# Reading a distance error from an angle

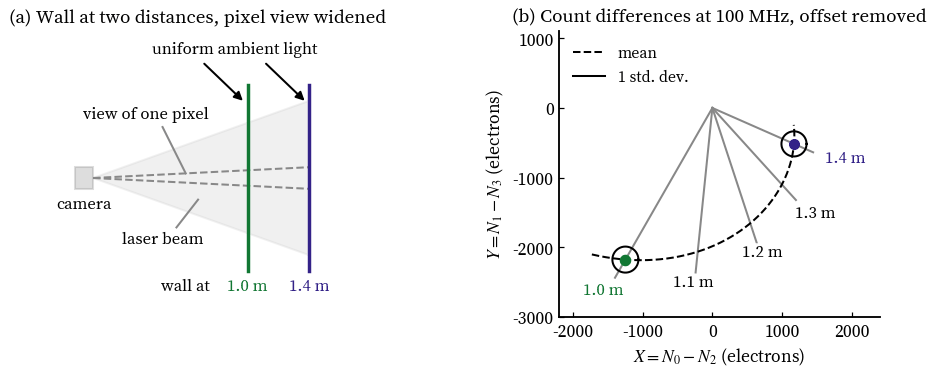

A time-of-flight camera sends out laser light modulated at 100 MHz and finds the distance from the phase of the returning light. Each pixel collects four electron counts, $N_0$ to $N_3$, with its detection gate shifted by a quarter period each time. Their differences $X$ and $Y$ form an arrow from the origin in panel (b), and its direction gives the distance. The circles show the calculated scatter from electron shot noise alone.

## From circle to millimetres

Scatter along an arrow changes its length but not the distance reading. Scatter across it turns the arrow. For small errors, the angular uncertainty is therefore the circle's radius divided by the arrow's length.

At the green point the radius is about 190 electrons and the length about 2500, which gives 0.076 rad. A full turn corresponds to half the modulation wavelength, 1.5 m, so one radian is worth 0.24 m. A single reading of the wall at 1.0 m thus scatters by about 18 mm.

Now do the same for the dark blue point. Its circle is almost as large as the green one, so the arrow's length decides the result. You should find nearly twice the error, although the wall is only 1.4 times as far away.

## Why the circle hardly shrinks

Panel (a) shows the reason. The beam spreads, so the laser signal in the pixel falls as $1/d^2$ with the distance $d$, and the arrow shortens in proportion. The ambient light on the wall is uniform, and its contribution to the pixel stays the same. Subtracting counts removes its average but not its fluctuations, which here make up most of the noise.

When ambient light dominates in this way, the error grows almost as $d^2$. With laser light alone, the circle's radius would shrink as $1/d$, and the error would grow only as $d$.